# Which coefficients of the Douglas–Kroll–Hess transformation does unitarity fix, and what happens to the square-root form as $\|W\|\to 1$?

In the Douglas–Kroll–Hess method the Dirac Hamiltonian is transformed as $H\to UHU^\dagger$, where $U$ is a function of an anti-Hermitian operator $W$. I have four candidates for this function, the exponential, square-root, Cayley and McWeeny forms:

$$e^{W},\qquad \sqrt{1+W^2}+W,\qquad \frac{2+W}{2-W},\qquad \frac{1+W}{\sqrt{1-W^2}} .$$

All four are power series $U=\sum_j a_jW^j$ that begin with $1+W+\tfrac12W^2$. How much of such a series is dictated by unitarity? In what sense is $a_3=(2-\sqrt2)/4$, which belongs to none of the four, the optimal choice? And if I use the square-root form with $\|W\|$ close to 1, does its series still converge, and how far from unitary are its truncations?

---

## Answer

**Premises and conventions**

- $W$ is a finite square matrix with $W^\dagger=-W$, such as the generator in a finite basis. It has orthonormal eigenvectors and eigenvalues $iw$ with $w$ real.
- The norm is the spectral norm, and $r=\|W\|$ is the largest $|w|$.
- $U=f(W)$, where $f(z)=\sum_{j\ge0}a_jz^j$ has a nonzero radius of convergence and **real** coefficients that do not depend on $W$.
- $a_0=a_1=1$. The first condition makes $U$ the identity at $W=0$. The second fixes the scale of $W$, since a nonzero $a_1$ can be absorbed into it.
- Square roots are taken on the branch that equals 1 at $z=0$.
- $U_n=f_n(W)$ is the series truncated after $W^n$.

The matrix $f_n(W)$ has the eigenvectors of $W$ and the eigenvalues $f_n(iw)$. Hence $U_nU_n^\dagger-1$ has the eigenvalues

$$d(w)=|f_n(iw)|^2-1 .$$

The *unitarity defect* of a truncation is defined as

$$\delta=\|U_nU_n^\dagger-1\|=\max|d(w)|,$$

where the maximum runs over the eigenvalues of $W$.

### Problem 1. The unitarity conditions

*Find the conditions on the $a_j$ under which $U$ is unitary for every $W$ whose norm lies below the radius of convergence. Solve them for $a_2$, $a_4$ and $a_6$.*

**Solution.** The coefficients are real and $(W^j)^\dagger=(-W)^j$, so $U^\dagger=f(-W)$. Unitarity therefore means $f(iw)f(-iw)=1$ for all $w$ in an interval around zero. By the identity theorem for power series this is equivalent to

$$f(z)f(-z)=1. \tag{1}$$

The left side is even in $z$, so the odd powers impose no condition. The constant term is $a_0^2=1$. The coefficient of $z^{2n}$ must vanish for each $n\ge1$:

$$\sum_{j=0}^{2n}(-1)^j a_j\,a_{2n-j}=0 .$$

The terms $j=0$ and $j=2n$ together give $2a_{2n}$, and the remaining terms contain lower coefficients. The condition is thus a recursion,

$$a_{2n}=-\frac12\sum_{j=1}^{2n-1}(-1)^j a_j\,a_{2n-j}. \tag{2}$$

For $n=1,2,3$ it reads

$$2a_2=a_1^2,\qquad 2a_4=2a_1a_3-a_2^2,\qquad 2a_6=2a_1a_5-2a_2a_4+a_3^2 .$$

Inserting $a_1=1$ and solving in turn gives

$$\boxed{a_2=\frac12,\qquad a_4=a_3-\frac18,\qquad a_6=a_5-\frac{a_3}{2}+\frac{a_3^2}{2}+\frac1{16}.} \tag{3}$$

By induction on (2), every even coefficient is a polynomial in the odd coefficients below it.

The premise of real coefficients is needed for this conclusion. For real $\lambda$ the matrix $W+i\lambda W^2$ is anti-Hermitian, so its exponential is unitary, yet that exponential has $a_2=\tfrac12+i\lambda$.

### Problem 2. The odd coefficients are free

*Show that $a_3,a_5,\dots$ may be chosen at will, provided their series converges near zero, and find what they control.*

**Solution.** Split $f=u+v$ into its even part $u$ and its odd part

$$v(z)=z+a_3z^3+a_5z^5+\dots$$

Then $f(-z)=u-v$, and (1) becomes $u^2-v^2=1$. With $u(0)=1$ the solution is

$$f(z)=v(z)+\sqrt{1+v(z)^2}. \tag{4}$$

Take any real odd series $v$ that starts with $z$ and has a nonzero radius of convergence. Since $v(0)=0$, the root in (4) is analytic near zero, and it is even with real coefficients. Equation (4) then satisfies (1), so unitarity places no further restriction on the odd coefficients.

On an eigenvalue $iw$ with small $|w|$, the value $v(iw)$ is purely imaginary. Writing it as $i\sin\theta$ turns (4) into $f(iw)=e^{i\theta}$, with

$$\sin\theta=w-a_3w^3+a_5w^5-\dots$$

The expansion $\arcsin s=s+s^3/6+\dots$ gives

$$\theta(w)=w+\left(\tfrac16-a_3\right)w^3+O(w^5). \tag{5}$$

The odd coefficients thus decide which rotation angle $\theta$ belongs to a given eigenvalue of $W$. The even coefficients keep the modulus of $f(iw)$ equal to 1.

### Problem 3. The four closed forms

*Check (1) and (3) for the four forms in the question, and find their rotation angles and radii of convergence.*

**Solution.** For the exponential, $e^ze^{-z}=1$. For the square-root form, the product in (1) is $(1+z^2)-z^2=1$. The Cayley form turns into its reciprocal under $z\to-z$. For the McWeeny form the product is $(1+z)(1-z)/(1-z^2)=1$.

The exponential, binomial and geometric series give

$$e^z=1+z+\tfrac12z^2+\tfrac16z^3+\tfrac1{24}z^4+\dots$$

$$\sqrt{1+z^2}+z=1+z+\tfrac12z^2-\tfrac18z^4+\dots$$

$$\frac{2+z}{2-z}=1+z+\tfrac12z^2+\tfrac14z^3+\tfrac18z^4+\dots$$

$$\frac{1+z}{\sqrt{1-z^2}}=1+z+\tfrac12z^2+\tfrac12z^3+\tfrac38z^4+\dots$$

The angle is the argument of $f(iw)$, and the radius of convergence is the distance from the origin to the nearest singularity.

| Form | $a_3$ | $a_4$ | $\theta(w)$ | Singularities | Radius |
|---|---|---|---|---|---|
| exponential | $1/6$ | $1/24$ | $w$ | none | $\infty$ |
| square root | $0$ | $-1/8$ | $\arcsin w$ | $z=\pm i$ | $1$ |
| Cayley | $1/4$ | $1/8$ | $2\arctan(w/2)$ | $z=2$ | $2$ |
| McWeeny | $1/2$ | $3/8$ | $\arctan w$ | $z=\pm1$ | $1$ |

Each row obeys $a_4=a_3-\tfrac18$, and each angle agrees with (5). The square-root form is the case $v(z)=z$ of (4), in which all free coefficients are zero.

The singularities of the Cayley and McWeeny forms lie on the real axis, away from the eigenvalues $iw$. These two closed forms are therefore unitary for every $W$, including those for which their series diverge. The branch points of the square-root form lie on the imaginary axis and are reached at $|w|=1$. For $|w|>1$ either continuation gives $i\left(w\pm\sqrt{w^2-1}\right)$, whose modulus differs from 1. For this form, $r\le1$ is a condition for the unitarity of the closed expression itself.

### Problem 4. The optimal truncation at $W^4$

*Let $a_2$ and $a_4$ obey (3). Compute $U_4U_4^\dagger$, and choose $a_3$ so that the defect is smallest as $r\to0$.*

**Solution.** Separating even and odd parts gives

$$f_4(z)f_4(-z)=\left(1+\tfrac12z^2+a_4z^4\right)^2-\left(z+a_3z^3\right)^2 .$$

The terms in $z^2$ cancel. The coefficient of $z^4$ is $2a_4+\tfrac14-2a_3$, which vanishes by (3). What remains is

$$U_4U_4^\dagger=1+A\,W^6+a_4^2\,W^8,\qquad A=a_4-a_3^2=a_3-\tfrac18-a_3^2 . \tag{6}$$

Since $(iw)^6=-w^6$ and $(iw)^8=w^8$,

$$d(w)=-A\,w^6+a_4^2\,w^8 . \tag{7}$$

The values of $A$ for the exponential, square-root, Cayley and McWeeny forms are $\tfrac1{72}$, $-\tfrac18$, $\tfrac1{16}$ and $\tfrac18$. Each of these four truncations therefore violates unitarity at order $W^6$.

The truncation is unitary through $W^6$ when $A=0$, that is, when

$$a_3^2-a_3+\tfrac18=0 .$$

This equation has two roots,

$$a_3=\frac{2\pm\sqrt2}{4},\qquad a_4=\frac{3\pm2\sqrt2}{8}.$$

For both, the remainder in (6) is $a_4^2W^8$. It cannot be removed as well, because $a_4=0$ requires $a_3=\tfrac18$, for which $A=-\tfrac1{64}$.

The remainder decides between the roots. Since $(3+2\sqrt2)(3-2\sqrt2)=1$, the upper sign gives a defect larger by the factor $(3+2\sqrt2)^4$, which is 1154. The optimal choice is the lower sign:

$$\boxed{a_3=\frac{2-\sqrt2}{4},\qquad a_4=\frac{3-2\sqrt2}{8},\qquad \delta_{\rm opt}=\frac{17-12\sqrt2}{64}\,r^8 .} \tag{8}$$

Numerically, $a_3$ is 0.1464, $a_4$ is 0.02145, and the prefactor of $r^8$ is 4.60 × 10⁻⁴. The expression for $\delta_{\rm opt}$ holds for every $r$, because (6) is a polynomial identity and $w^8$ grows with $|w|$.

Any choice with $A\ne0$ has $\delta\ge|A|r^6-a_4^2r^8$, which exceeds $\delta_{\rm opt}$ for sufficiently small $r$. This is the sense in which (8) is optimal.

Minimising the defect at one prescribed eigenvalue is a different problem. At $w=1$, equation (7) becomes $d=2a_3^2-\tfrac54a_3+\tfrac9{64}$. Its smaller zero is $a_3=(5-\sqrt7)/16$, or 0.1471, and this value leaves a nonzero $W^6$ term in (6).

### Problem 5. The square-root series at its convergence limit

*Decide whether the series of $\sqrt{1+W^2}+W$ converges at $r=1$, and find the error of its truncations.*

**Solution.** Put $t=w^2$, so that $f(iw)=\sqrt{1-t}+iw$. The binomial series of the inverse root is

$$(1-t)^{-1/2}=\sum_{k\ge0}g_kt^k,\qquad g_k=\frac1{4^k}\binom{2k}{k}.$$

The ratio $g_k/g_{k-1}=(2k-1)/(2k)$ shows that $g_k$ decreases with $k$. Stirling's formula gives $g_k\sqrt{\pi k}\to1$. Multiplying the series by $1-t$ yields

$$\sqrt{1-t}=1-\sum_{k\ge1}b_kt^k,\qquad b_k=g_{k-1}-g_k=\frac{g_k}{2k-1}>0 . \tag{9}$$

For $N\ge1$ the truncation after $W^{2N}$ has the eigenvalues

$$f_{2N}(iw)=S_N(t)+iw,\qquad S_N(t)=1-\sum_{k=1}^Nb_kt^k . \tag{10}$$

The $b_k$ are differences of successive $g_k$, so their sums telescope. With $g_0=1$ and $g_k\to0$,

$$S_N(1)=g_N,\qquad \sum_{k>N}b_k=g_N . \tag{11}$$

By the Weierstrass test the series (9) converges absolutely and uniformly on $0\le t\le1$. Its sum is then continuous and equals $\sqrt{1-t}$ at the end point too. **The square-root series converges at $r=1$.** For $r>1$ its terms behave as $r^{2k}/(2\sqrt\pi\,k^{3/2})$ and grow without bound, so it diverges.

All omitted terms have the same sign and grow in size with $t$. The largest error therefore belongs to the eigenvalue with $|w|=r$, and for $r\le1$

$$\|U-U_{2N}\|=\sum_{k>N}b_kr^{2k}\le g_N\,r^{2N+2}, \tag{12}$$

with equality at $r=1$. At fixed $r<1$ the error falls at least geometrically with $N$. At $r=1$ it equals $g_N$ and falls as $1/\sqrt{\pi N}$.

### Problem 6. The defect of the truncated square root

*Find $\delta$ for the truncation (10) and bound it for $r\le1$. At $r=1$, what degree is needed to match the optimal polynomial of degree four?*

**Solution.** From (10), $d(w)=D_N(w^2)$ with

$$D_N(t)=S_N(t)^2-(1-t).$$

This is a polynomial of degree $2N$ in $t$. Because $S_N$ agrees with $\sqrt{1-t}$ through $t^N$, the coefficients of $D_N$ vanish through that order. Each higher power arises from products of two terms of $S_N$ with indices between 1 and $N$, and both factors are negative. Hence

$$D_N(t)=\sum_{k=N+1}^{2N}t^k\sum_{j=k-N}^{N}b_j\,b_{k-j} . \tag{13}$$

All coefficients in (13) are positive, so $D_N$ increases with $t$, and

$$\delta=D_N(r^2).$$

The coefficients add up to $D_N(1)$, which is $g_N^2$ by (11). For $t\le1$ each power in (13) lies between $t^{2N}$ and $t^{N+1}$. This gives

$$g_N^2\,r^{4N}\le\delta\le g_N^2\,r^{2N+2}\qquad(r\le1), \tag{14}$$

and at the convergence limit

$$\boxed{\delta=g_N^2\sim\frac1{\pi N}\qquad(r=1).} \tag{15}$$

For $N=2$ we have $b_1=\tfrac12$ and $b_2=\tfrac18$, and (13) gives $\delta=r^6/8+r^8/64$. This agrees with (7) for $a_3=0$. At $r=1$ it equals $\tfrac9{64}$, the square of $g_2=\tfrac38$.

At $r=1$ the defect (15) is the square of the error (12). The reason is that the eigenvalue of $U$ at $w=1$ is $i$, while that of $U_{2N}$ is $g_N+i$. The displacement is perpendicular to $i$ in the complex plane, so it changes the angle by $\arctan g_N$ and the squared modulus by $g_N^2$.

To match (8) at $r=1$ we need

$$g_N^2\le\frac{17-12\sqrt2}{64}.$$

The smallest $N$ that satisfies this is 692, which corresponds to a polynomial of degree 1384 in $W$.

### Problem 7. The approach to the limit

*Find how the geometric decay for $r<1$ passes into the $1/N$ law at $r=1$.*

**Solution.** The function $\phi=\sqrt{1-t}$ obeys $(1-t)\phi'+\tfrac12\phi=0$. If $S_N$ is inserted in its place, the terms through $t^{N-1}$ still cancel. The term in $t^N$ has the coefficient $(N-\tfrac12)b_N$, which is $g_N/2$ by (9). Thus

$$(1-t)S_N'+\tfrac12S_N=\tfrac12g_Nt^N .$$

After division by $(1-t)^{3/2}$ the left side is the derivative of $S_N/\sqrt{1-t}$. Integrating from $t=0$, where $S_N=1$, gives for $t<1$

$$S_N(t)=\sqrt{1-t}\left[1+\frac{g_N}{2}\int_0^t\frac{s^N\,ds}{(1-s)^{3/2}}\right]. \tag{16}$$

Set $t=r^2$ and define

$$x=N(1-r^2).$$

The substitution $s=1-y/N$ turns (16) into

$$\sqrt N\,S_N=\sqrt x\left[1+\frac{\sqrt N\,g_N}{2}\int_x^N\left(1-\frac yN\right)^N\frac{dy}{y^{3/2}}\right].$$

Now let $N\to\infty$ at fixed $x>0$, so that $r\to1$. The factor $(1-y/N)^N$ is bounded by $e^{-y}$ and tends to it, so dominated convergence applies. An integration by parts gives the limiting integral,

$$\int_x^\infty\frac{e^{-y}}{y^{3/2}}\,dy=\frac{2e^{-x}}{\sqrt x}-2\sqrt\pi\,\operatorname{erfc}\sqrt x .$$

With $\sqrt N g_N\to1/\sqrt\pi$ and $\operatorname{erf}=1-\operatorname{erfc}$,

$$\sqrt N\,S_N\to\frac{e^{-x}}{\sqrt\pi}+\sqrt x\,\operatorname{erf}\sqrt x .$$

Since $N\delta=(\sqrt N S_N)^2-x$, the defect obeys

$$\boxed{N\delta\to\Phi(x)=\left(\frac{e^{-x}}{\sqrt\pi}+\sqrt x\,\operatorname{erf}\sqrt x\right)^2-x .} \tag{17}$$

The value $\Phi(0)=1/\pi$ reproduces (15). The table compares $N\delta$, evaluated from the polynomial (10), with this limit.

| $x$ | $N\delta$ for $N$ = 10 | $N\delta$ for $N$ = 100 | $\Phi(x)$ |
|---|---|---|---|
| 0 | 0.310 | 0.318 | 0.318 |
| 1 | 0.0871 | 0.101 | 0.103 |
| 2 | 0.0217 | 0.0328 | 0.0341 |
| 4 | 7.83 × 10⁻⁴ | 0.00346 | 0.00391 |

In the same limit the bounds (14) become

$$\frac{e^{-2x}}{\pi}\le\Phi(x)\le\frac{e^{-x}}{\pi}.$$

For $x\ll1$ the defect is therefore close to its value at $r=1$, and the exponential decrease sets in on the scale $N=1/(1-r^2)$. This scale is 50.3 for $r$ = 0.99, and it diverges as $r\to1$.

### Problem 8. A Dirac particle with $\|W\|\to1$

*Take a free Dirac particle of mass $m$ and momentum of magnitude $p>0$, and choose $W$ to cancel the odd part of $H$ to first order in $p/mc$. (a) Relate the defect to the transformed energies. (b) Determine whether the transformation decouples $H$ at $r=1$. (c) Compare the square-root form with the optimal choice as $r\to1$.*

**Solution.** Let $\beta$ and the components of $\boldsymbol\alpha$ be the Hermitian Dirac matrices, which anticommute with one another and square to 1. An operator is called odd if it anticommutes with $\beta$. With $\alpha_p=\boldsymbol\alpha\cdot\mathbf p/p$,

$$H=mc^2\beta+cp\,\alpha_p ,$$

whose eigenvalues are $\pm E$ with $E=\sqrt{m^2c^4+c^2p^2}$.

The matrix $J=\beta\alpha_p$ satisfies $J^\dagger=-J$ and $J^2=-1$. It anticommutes with both $\beta$ and $\alpha_p$, and

$$J\beta=-\alpha_p,\qquad J\alpha_p=\beta .$$

Put $W=rJ$, which has the eigenvalues $\pm ir$ and the norm $r$. The first-order term $[W,H]$ of $UHU^\dagger$ contains the odd part $[W,mc^2\beta]=-2r\,mc^2\alpha_p$. This cancels $cp\,\alpha_p$ when

$$r=\frac{p}{2mc}.$$

The square-root form reaches its convergence limit at $p=2mc$.

**(a)** Because $J^2=-1$, a real polynomial in $rJ$ is evaluated like the same polynomial in $ir$:

$$U_n=\sqrt{1+d}\,\left(\cos\theta+J\sin\theta\right),$$

where $d=d(r)$ and $\theta$ is now the argument of $f_n(ir)$. Since $J$ anticommutes with $H$, we have $HU_n^\dagger=U_nH$ and hence $U_nHU_n^\dagger=U_n^2H$. Multiplying out gives

$$U_nHU_n^\dagger=(1+d)\Big[(mc^2\cos2\theta+cp\sin2\theta)\,\beta+(cp\cos2\theta-mc^2\sin2\theta)\,\alpha_p\Big]. \tag{18}$$

The square bracket is traceless and its square is $E^2$, whatever the value of $\theta$. The transformed eigenvalues are therefore

$$\pm(1+d)\,E .$$

In this model $d(r)$ is the relative error of the energies, and $\delta=|d(r)|$.

**(b)** The odd part of (18) vanishes when $\tan2\theta=p/mc$. The solution that goes to zero with $p$ is $\theta_0=\tfrac12\arctan(p/mc)$, which is 0.554 rad at $p=2mc$.

At this momentum the untruncated square-root form has $\theta=\pi/2$ and $U=J$. It gives $UHU^\dagger=-H$, which preserves the spectrum and leaves the size of the odd part unchanged at $2mc^2$. The optimal polynomial has an angle of 1.02 rad and leaves an odd part of −1.80 $mc^2\,\alpha_p$. Neither decouples $H$, because the unitarity conditions constrain the modulus of $f(ir)$, whereas decoupling is a condition on its argument.

The square-root form does decouple $H$ with the generator $W=J\sin\theta_0$. Since $\theta_0<\pi/4$, that generator has a norm below $1/\sqrt2$ at every momentum. In this model the approach to $r=1$ thus comes from the first-order choice $r=p/2mc$.

**(c)** For truncation at $W^4$, equation (7) gives the following relative energy errors $d(r)$.

| Form | $r$ = 0.5 | $r$ = 0.9 | $r$ = 0.99 | $r$ = 1 |
|---|---|---|---|---|
| square root | 0.00201 | 0.0732 | 0.132 | 0.141 |
| Cayley | −9.16 × 10⁻⁴ | −0.0265 | −0.0444 | −0.0469 |
| McWeeny | −0.00140 | −0.00590 | 0.0121 | 0.0156 |
| exponential | −2.10 × 10⁻⁴ | −0.00663 | −0.0115 | −0.0122 |
| optimal | 1.80 × 10⁻⁶ | 1.98 × 10⁻⁴ | 4.24 × 10⁻⁴ | 4.60 × 10⁻⁴ |

The McWeeny entry changes sign because its two terms in (7) cancel at $r^2=\tfrac89$. In the square-root form $A$ is negative, so the two terms add at every $r$.

At $r=1$ the positive eigenvalue of $H$ is $\sqrt5\,mc^2$, or 2.2361 $mc^2$. The square-root form truncated at $W^4$ turns it into 2.5505 $mc^2$, and the optimal polynomial of the same degree into 2.2371 $mc^2$. Using $(17-12\sqrt2)(17+12\sqrt2)=1$, the ratio of the two errors at general $r$ is

$$\frac{\delta_{\rm sqrt}}{\delta_{\rm opt}}=\left(17+12\sqrt2\right)\left(1+\frac{8}{r^2}\right).$$

This ratio decreases with $r$, so its smallest value on $0<r\le1$ is the one at the convergence limit, 306.

Higher truncations of the square-root form have the relative energy error $D_N(r^2)$. At $r$ = 0.99 it is 0.0243 for degree 20 and 3.31 × 10⁻⁴ for degree 200. At $r=1$ the same two degrees give 0.0310 and 0.00318, and the decrease follows the $1/(\pi N)$ law (15). At its convergence limit the square-root series must be carried to degree 1384 to preserve the energies as well as the polynomial of degree four with $a_3=(2-\sqrt2)/4$.

The plot below shows the defect $\delta=D_N(r^2)$ of the square-root series truncated at degrees 4, 20 and 200 as $r$ approaches 1, together with $\delta_{\rm opt}$ from (8). Raising the degree helps less and less near the convergence limit, where each square-root curve ends at $g_N^2$. Even the truncation of degree 200 rises above the optimal polynomial of degree four just beyond $r$ = 0.99.

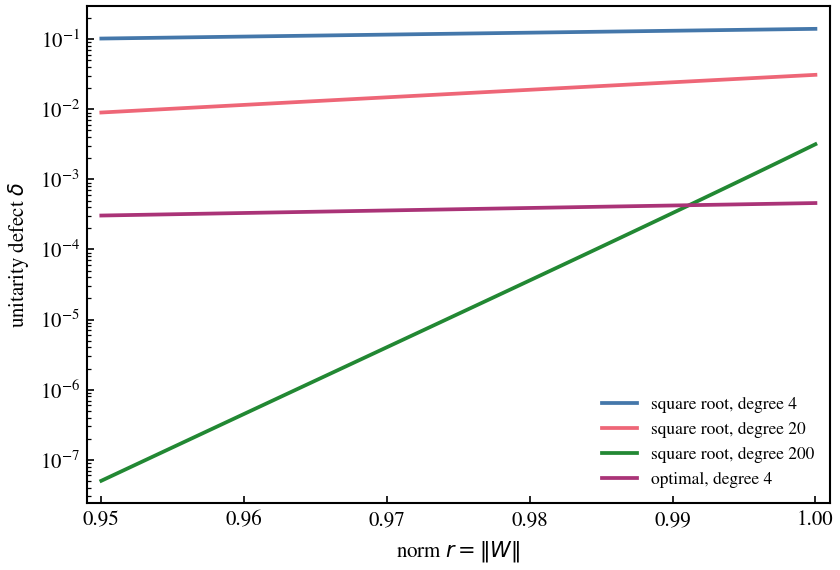

